# Critical barrier thickness for a normally-off Schottky gate

A transistor is normally off if a positive gate voltage is needed to bring electrons into its channel. In an AlGaN/GaN heterostructure the Schottky barrier of the gate lifts the conduction band of the channel, and the positive polarisation charge at the interface lowers it. The lowering grows with the distance between that charge and the gate, so the channel is occupied at zero gate voltage once the barrier layer exceeds a critical thickness. We derive this thickness twice: by following the band edge from the gate to the channel with Gauss's law, and by minimising an energy built from image charges.

## Model and result

The $z$ axis lies along the polar axis and points from the gate towards the substrate. The gate metal fills $z<-t$, an undoped AlGaN barrier fills $-t<z<0$, and undoped GaN fills $z>0$. Thus $t$ is the thickness under the gate, whether it is set by growth or by a recess etch. Units are SI, $q>0$ is the elementary charge, and $F$ is the $z$ component of the electric field. The absolute static permittivities along $z$ are $\varepsilon_b$ in the barrier and $\varepsilon_g$ in the GaN. The premises are as follows.

1. The layers are uniform and of infinite lateral extent, and the gate is an ideal conductor.
2. Each layer is a linear dielectric with displacement $\varepsilon F+P$, where $P$ is the $z$ component of its built-in polarisation, spontaneous plus piezoelectric. The interface carries the net bound charge per area $\sigma=P_b-P_g>0$. The layers contain no other fixed or trapped charge and no holes.
3. The field vanishes deep in the GaN, the bound charge on its far face being compensated.
4. At the gate, the conduction-band edge of the barrier lies $q\phi_B$ above the Fermi level of the metal, with $\phi_B$ in volts. At $z=0$ the edge steps down by the energy $\Delta E_c>0$ on entering the GaN. None of $\phi_B$, $\Delta E_c$, $\sigma$ and $\varepsilon_b$ depends on $t$ or on bias.
5. The barrier holds no electrons and passes no current. The channel is in equilibrium with the source, whose Fermi level is the zero of energy. At gate voltage $V_G$ the Fermi level of the gate is therefore $-qV_G$.
6. The electrons occupy a parabolic, spin-degenerate band of effective mass $m$ at zero temperature. They interact through the laterally averaged electrostatic potential.

Let $n$ be the number of channel electrons per area. The threshold voltage $V_{th}$ is defined as the largest gate voltage at which $n=0$, and normally off means $V_{th}>0$. We shall show that

$$
V_{th}=V_0-\frac{\sigma t}{\varepsilon_b},\qquad V_0\equiv\phi_B-\frac{\Delta E_c}{q}. \tag{1}
$$

For $V_0>0$ the device is then normally off if and only if

$$
t<t_c=\frac{\varepsilon_b}{\sigma}\left(\phi_B-\frac{\Delta E_c}{q}\right). \tag{2}
$$

For $V_0\le0$ no thickness gives a positive threshold. Until it has been identified with the threshold, the combination $V_0-\sigma t/\varepsilon_b$ is written $V_*$.

## First derivation: Gauss's law and the band profile

### Fields

Let $n_3(z)\ge0$ be the electron density per volume in the GaN, so that $n=\int_0^\infty n_3\,dz$. Gauss's law reads $\varepsilon_g\,dF/dz=-qn_3$. Integrating inwards from the field-free depth of the GaN gives

$$
\varepsilon_gF(z)=q\int_z^\infty n_3(z')\,dz',\qquad z>0. \tag{3}
$$

The field in the GaN is thus non-negative, and $\varepsilon_gF(0^+)=qn$.

The barrier contains no space charge, so its field $F_b$ is uniform. The displacement is continuous at $z=0$, which means $\varepsilon_bF_b+P_b=\varepsilon_gF(0^+)+P_g$, or

$$
\varepsilon_bF_b=qn-\sigma. \tag{4}
$$

With an empty channel $F_b=-\sigma/\varepsilon_b$: the field points from the interface to the gate, and its magnitude is independent of $t$.

### Band edge

An electron in an electrostatic potential $\psi$ has potential energy $-q\psi$, and $F=-d\psi/dz$. Within each layer the conduction-band edge therefore obeys $dE_c/dz=qF$. It starts at $E_c(-t)=q\phi_B-qV_G$, changes by $qF_bt$ across the barrier, and drops by $\Delta E_c$ at the interface:

$$
E_c(0^+)=q\phi_B-qV_G+qF_bt-\Delta E_c .
$$

Define $u(z)=-E_c(z)$, the height of the source Fermi level above the GaN band edge, and let $u_0=u(0^+)$. Substituting (4) gives

$$
u_0=q\,(V_G-V_*)-\frac{q^2nt}{\varepsilon_b}. \tag{5}
$$

To close the equations we adopt the Thomas–Fermi description, in which the density at each depth is that of a uniform Fermi gas with Fermi energy $u(z)$:

$$
n_3=\frac{(2mu)^{3/2}}{3\pi^2\hbar^3}\quad(u>0),\qquad n_3=0\quad(u\le0). \tag{6}
$$

### Threshold

Take $V_G\le V_*$ and suppose that $n>0$. Equation (5) then gives $u_0<0$. By (3), $du/dz=-qF\le0$, so $u$ is negative throughout the GaN. Equation (6) gives $n=0$, contrary to the supposition. The channel is therefore empty, and the solution is a flat GaN band edge lying $q(V_*-V_G)$ above the source Fermi level.

Now take $V_G>V_*$ and suppose that $n=0$. Equation (3) makes the band flat, and (5) puts its edge below the Fermi level. Equation (6) then gives a positive density, which is again a contradiction. The channel is therefore occupied.

The two cases together give $V_{th}=V_*$, which is (1). Solving $V_{th}>0$ for $t$ gives (2).

### Charge above threshold

Where $u>0$, Gauss's law becomes $u''=q^2n_3(u)/\varepsilon_g$, with primes denoting derivatives in $z$. Multiply by $u'$ and integrate from the interface to the depth of the GaN, where both $u'$ and $n_3$ vanish. Since $n_3\propto u^{3/2}$,

$$
\frac12\,u'(0^+)^2=\frac{q^2}{\varepsilon_g}\int_0^{u_0}n_3(u)\,du=\frac{2q^2}{5\varepsilon_g}\,u_0\,n_3(u_0).
$$

Equation (3) gives $u'(0^+)=-q^2n/\varepsilon_g$, so that

$$
n^2=\frac{4\varepsilon_g}{5q^2}\,u_0\,n_3(u_0),\qquad
u_0(n)=\left[\frac{15\pi^2q^2\hbar^3n^2}{4\varepsilon_g(2m)^{3/2}}\right]^{2/5}. \tag{7}
$$

Inserting this in (5) yields the charge-control relation

$$
V_G-V_{th}=\frac{qnt}{\varepsilon_b}+\frac{u_0(n)}{q}. \tag{8}
$$

The right side rises monotonically and without bound from zero. Each voltage above threshold therefore corresponds to one density, and that density goes continuously to zero at threshold.

## Second derivation: image charges and the minimum of the energy

This route finds the energy of an arbitrary quantum state of the channel and asks whether any occupied state lies below the empty one. It uses none of equations (3)–(8).

### Interaction of two sheets of charge

A laterally uniform charge produces no in-plane field. We may therefore set the in-plane permittivity of each layer equal to its axial value and use the method of images for isotropic dielectrics.

For a charge in a medium of permittivity $\varepsilon_1$ facing a medium $\varepsilon_2$ across a plane, the reflected potential is that of a mirror charge of relative strength $r_{12}=(\varepsilon_1-\varepsilon_2)/(\varepsilon_1+\varepsilon_2)$. The transmitted potential is the incident one multiplied by $1+r_{12}$. A grounded metal reflects with strength $-1$. Define

$$
r=\frac{\varepsilon_b-\varepsilon_g}{\varepsilon_b+\varepsilon_g},\qquad |r|<1 .
$$

Ground the gate and place a unit charge at depth $z'$ in the GaN. At depth $z$ in the GaN and lateral distance $\rho$, the potential has three kinds of contribution.

- The charge itself has strength $1$ and lies at axial distance $|z-z'|$.
- Its reflection in the interface has strength $-r$ and lies at axial distance $z+z'$.
- The part that enters the barrier, reflects from the gate and returns to the GaN has strength $(1-r)(-1)(1+r)$ and lies at axial distance $z+z'+2t$. Each further round trip in the barrier multiplies the strength by $-r$ and adds $2t$ to the distance.

With $R(a)=\sqrt{\rho^2+a^2}$, their sum is

$$
G=\frac{1}{4\pi\varepsilon_g}\left[\frac{1}{R(|z-z'|)}-\frac{r}{R(z+z')}-(1-r^2)\sum_{j=1}^\infty\frac{(-r)^{j-1}}{R(z+z'+2jt)}\right]. \tag{9}
$$

The potential $K(z,z')$ of a sheet of unit charge per area is the integral of $G$ over the plane. Over a disc of radius $L$, each term contributes

$$
\int_0^L\frac{2\pi\rho\,d\rho}{R(a)}=2\pi\left(\sqrt{L^2+a^2}-a\right),
$$

which approaches $2\pi(L-a)$ as $L\to\infty$. The sums needed are

$$
\sum_{j=1}^\infty(-r)^{j-1}=\frac1{1+r},\qquad\sum_{j=1}^\infty j\,(-r)^{j-1}=\frac1{(1+r)^2}.
$$

The first shows that the strengths in (9) add to $1-r-(1-r)=0$, so the terms in $L$ cancel. What remains is

$$
K=\frac{1}{2\varepsilon_g}\left[-|z-z'|+r(z+z')+(1-r)(z+z')+2t\,\frac{1-r}{1+r}\right].
$$

Using $z+z'-|z-z'|=2\min(z,z')$ and $(1-r)/(1+r)=\varepsilon_g/\varepsilon_b$, we obtain

$$
K(z,z')=\frac{t}{\varepsilon_b}+\frac{\min(z,z')}{\varepsilon_g}. \tag{10}
$$

This potential is constant for $z>z'$, as premise 3 requires.

### Grand potential

Write the electron density as $nf(z)$ with $\int_0^\infty f\,dz=1$, and require the electron wave functions to vanish for $z\le0$. The bound charge on the upper face of the barrier coincides with its own image in the gate and is cancelled by it. The charge that remains is $\varrho(z)=\sigma\delta(z)-qnf(z)$.

At fixed gate voltage, the work needed to add an element of charge is that charge times the potential already present. Building up $\varrho$ in proportion from zero gives the interaction energy per area

$$
U=\frac12\iint\varrho(z)K(z,z')\varrho(z')\,dz\,dz'
=\frac{t\,(\sigma-qn)^2}{2\varepsilon_b}+\frac{q^2n^2\ell}{2\varepsilon_g}, \tag{11}
$$

where

$$
\ell=\iint f(z)f(z')\min(z,z')\,dz\,dz'\ge0 .
$$

The polarisation sheet is absent from the last term of (11) because $\min(0,z')=0$.

With $\varrho$ removed, both layers are at the electrostatic potential of the gate, and premises 4 and 5 put the GaN band edge at $q(V_0-V_G)$. Each electron taken from the source costs this energy, in addition to its share of $U$ and its kinetic energy. The chemical potential of the source is zero, so the grand potential per area is, up to a term independent of the electrons,

$$
\Omega=q(V_0-V_G)\,n+U+E_{\rm kin}.
$$

Expand the square in (11) and subtract the value of $\Omega$ for the empty channel. The cross term $-qn\sigma t/\varepsilon_b$ converts $V_0$ into $V_*$:

$$
\Delta\Omega=q(V_*-V_G)\,n+\frac{q^2t\,n^2}{2\varepsilon_b}+\frac{q^2n^2\ell}{2\varepsilon_g}+E_{\rm kin}. \tag{12}
$$

The equilibrium state minimises $\Delta\Omega$ over $n\ge0$ and over the wave functions.

### A lower bound on the threshold

The kinetic energy and $\ell$ are non-negative for every state, and the second term of (12) is positive for $n>0$. If $V_G\le V_*$, the first term is non-negative too. Every occupied state then lies above the empty one, so $V_{th}\ge V_*$.

### An upper bound on the threshold

For $V_G>V_*$ it suffices to exhibit one state with $\Delta\Omega<0$. Put the electrons in a single subband with the Fang–Howard trial function

$$
\chi(z)=\sqrt{b^3/2}\;z\,e^{-bz/2},\qquad f=\chi^2,
$$

where $b>0$ is an inverse length to be chosen. The motion along $z$ costs $(\hbar^2/2m)\int_0^\infty\chi'^2dz=\hbar^2b^2/8m$ per electron. Filling the in-plane states, whose density per area and energy is $m/\pi\hbar^2$, costs $\pi\hbar^2n^2/2m$ per area.

The quantity $\min(z,z')$ is the length of the range of positive depths that are smaller than both $z$ and $z'$. Hence

$$
\ell=\int_0^\infty\left[\int_y^\infty f\,dz\right]^2dy
=\frac1b\int_0^\infty e^{-2s}\left(1+s+\frac{s^2}{2}\right)^2ds=\frac{33}{16\,b}.
$$

The part of (12) that depends on $b$ is, per electron, $\hbar^2b^2/8m+33q^2n/(32\varepsilon_gb)$. It is smallest at

$$
b^3=\frac{33\,mq^2n}{8\,\varepsilon_g\hbar^2},
$$

where it equals $3\hbar^2b^2/8m$. With this choice of $b$,

$$
\frac{\Delta\Omega}{n}=q(V_*-V_G)+\frac{q^2tn}{2\varepsilon_b}+\frac{\pi\hbar^2n}{2m}+\frac{3\hbar^2b^2}{8m}. \tag{13}
$$

Since $b^2\propto n^{2/3}$, the last three terms tend to zero with $n$. For any $V_G>V_*$, a sufficiently small density therefore makes $\Delta\Omega$ negative. The empty channel is not the minimum, so $V_{th}\le V_*$.

The two bounds coincide, which proves (1) and hence (2). In this form $t_c$ is the thickness at which the attraction of the polarisation sheet, $q\sigma t/\varepsilon_b$ per electron, equals the cost $qV_0$ of moving an electron from the source to the channel at zero gate voltage.

Within the trial family, the density above threshold follows from $d\Delta\Omega/dn=0$. The last term of (13) contributes to $\Delta\Omega$ as $n^{5/3}$, so

$$
V_G-V_{th}=\frac{qnt}{\varepsilon_b}+\frac{\pi\hbar^2n}{qm}+\frac{5\hbar^2b^2}{8qm}. \tag{14}
$$

## What each route assumes

Both routes use premises 1–6, and these set the range of validity of (1) and (2). Premises 2 and 3 make the GaN band flat when the channel is empty. Premise 4 makes $V_{th}$ linear in $t$. The zero temperature of premise 6 allows the threshold to be defined by the vanishing of $n$.

**The first route** adds a local relation between the density and the band edge, and it uses no wave function. Its threshold argument needs two properties of (6): the density is zero for $u\le0$ and positive for $u>0$. Any local relation with these properties gives the same threshold. The power $3/2$ enters afterwards, in (7) and (8).

**The second route** adds the condition that the wave functions vanish at the interface, and it needs no local relation between density and potential. It uses superposition, which rests on the linearity in premise 2, and the principle that equilibrium minimises the grand potential. The lower bound holds for all states, and the upper bound is met by one trial state, so the threshold is independent of the trial function. Equation (14), by contrast, belongs to the single-subband trial family.

The charge-control relations (8) and (14) share the capacitor term $qnt/\varepsilon_b$. They differ in the voltage needed to accommodate the electrons in the GaN, which vanishes as $n^{4/5}$ in the first and as $n^{2/3}$ in the second. The routes thus give different densities above threshold and the same $t_c$, which contains neither $m$ nor $\varepsilon_g$.

## Thickness and etch-depth errors

Equations (1) and (2) combine to $V_{th}=V_0(1-t/t_c)$, so thinning the barrier raises the threshold towards the upper limit $V_0$. If a layer grown to thickness $t_0$ is recessed to depth $d$, then $t=t_0-d$, and

$$
\frac{\partial V_{th}}{\partial t}=-\frac{\sigma}{\varepsilon_b},\qquad
\left(\frac{\partial V_{th}}{\partial d}\right)_{t_0}=+\frac{\sigma}{\varepsilon_b}. \tag{15}
$$

An etch that is too deep raises the threshold, and one that is too shallow lowers it. For $t_0>t_c$, normally-off operation requires $d>t_0-t_c$.

Suppose that growth and etching each have a fractional error of at most $\eta<1$, and that the two errors can take either sign independently. The largest threshold shift is then

$$
|\delta V_{th}|_{\max}=\frac{\sigma}{\varepsilon_b}\,\eta\,(t_0+d). \tag{16}
$$

A barrier grown to its final thickness has $d=0$ and $t_0=t$. It stays normally off throughout the error range if its nominal thickness obeys $t<t_c/(1+\eta)$. For a recessed barrier the condition is $t+\eta(2t_0-t)<t_c$, or $t<(t_c-2\eta t_0)/(1-\eta)$.

## A thin barrier grown without recess

Consider a model of Al$_x$Ga$_{1-x}$N/GaN with $x$ = 0.15, grown to $t$ = 5 nm and not etched. We assume $\sigma/q$ = 6 × 10¹² cm$^{-2}$, $\varepsilon_b/\varepsilon_0$ = 10, $\phi_B$ = 1.1 V, $\Delta E_c$ = 0.25 eV and $m/m_e$ = 0.2, where $\varepsilon_0$ is the vacuum permittivity and $m_e$ the free-electron mass. The results below belong to this model. For GaN we use two compiled room-temperature values as constants: $\varepsilon_g/\varepsilon_0$ = 10.4 along the polar axis (Ioffe Institute) and a band gap of 3.44 eV (Wing 2021).

These inputs give $V_0$ = 0.85 V and $\sigma/\varepsilon_b$ = 0.109 V/nm, so the critical thickness is $t_c$ = 7.83 nm. The grown barrier is thinner than this and has $V_{th}$ = 0.307 V. At zero gate voltage the band edge of an empty channel lies less than $qV_0$ above the Fermi level. Since $qV_0$ is smaller than the gap, the GaN valence band is full, in agreement with premise 2.

The table gives the threshold and the density at $V_G=0$ for several thicknesses.

| $t$ (nm) | $V_{th}$ (V) | $n$ from (8) (cm$^{-2}$) | $n$ from (14) (cm$^{-2}$) |
|---|---|---|---|
| 3 | 0.524 | 0 | 0 |
| 5 | 0.307 | 0 | 0 |
| 10 | −0.236 | 1.03 × 10¹² | 8.56 × 10¹¹ |
| 20 | −1.32 | 3.30 × 10¹² | 3.09 × 10¹² |

With an assumed fractional error $\eta$ = 0.05, equation (16) limits the threshold shift of the grown barrier to 27.1 mV. Reaching the same nominal thickness by recessing a layer of 20 nm gives a shift of up to 190 mV. The nominal thickness must stay below 7.46 nm for the grown barrier and below 6.14 nm for the recessed one.

Without a recess, the access regions between the gate and the contacts have the same barrier thickness as the gate region. Suppose that surface states there are in equilibrium with the source and pin the conduction-band edge of the barrier $q\phi_S$ above the Fermi level. The derivations then apply with $V_G=0$ and with $\phi_S$ in place of $\phi_B$. Occupied access regions and a normally-off gate coexist for

$$
t_S\equiv\frac{\varepsilon_b}{\sigma}\left(\phi_S-\frac{\Delta E_c}{q}\right)<t<t_c , \tag{17}
$$

which requires $\phi_S<\phi_B$. A recess replaces (17) by the separate conditions $t_0>t_S$ and $t<t_c$, which need no such ordering.

For an assumed $\phi_S$ = 0.6 V, the lower limit is $t_S$ = 3.22 nm. The barrier of 5 nm therefore lies inside the window (17). At zero gate voltage its channel is empty under the gate, while its access regions hold 1.41 × 10¹² cm$^{-2}$ according to (8) and 1.08 × 10¹² cm$^{-2}$ according to (14).

The plot below shows the density at $V_G=0$ against the barrier thickness, under the gate ($\phi_B$ = 1.1 V) and in the access regions ($\phi_S$ = 0.6 V), with the other parameters of the model unchanged. Equation (8) gives a higher density than (14) wherever the channel is occupied, but both densities vanish at the same thickness: $t_c$ = 7.83 nm under the gate and $t_S$ = 3.22 nm in the access regions. Between these two thicknesses lies the window (17), in which only the access regions hold electrons.

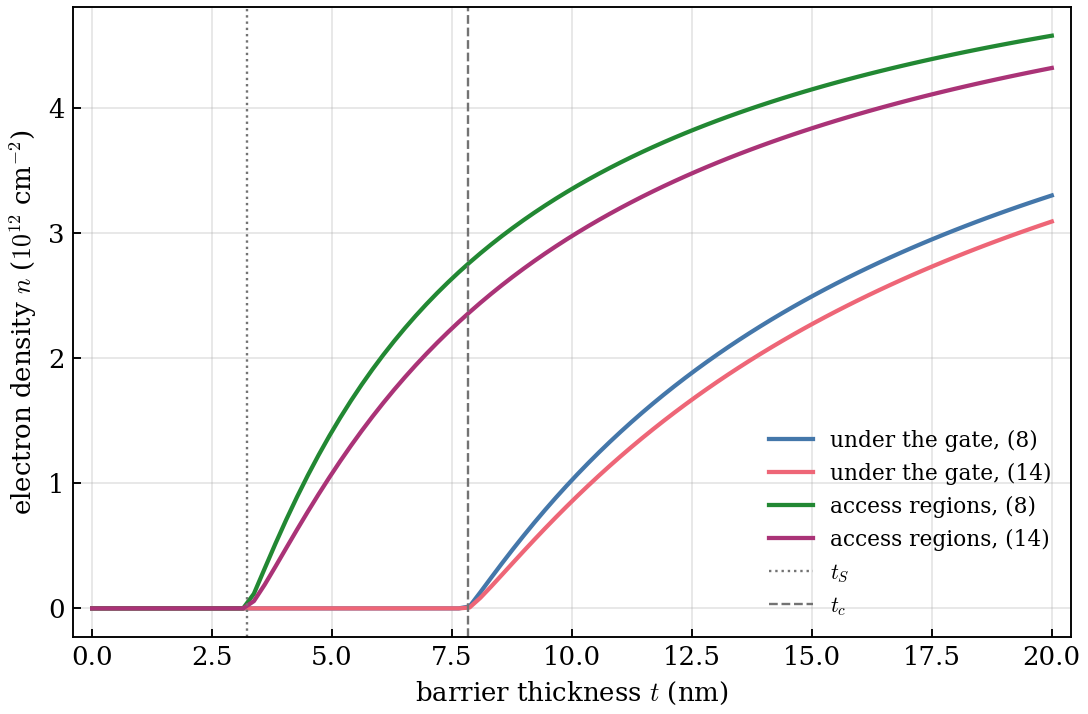

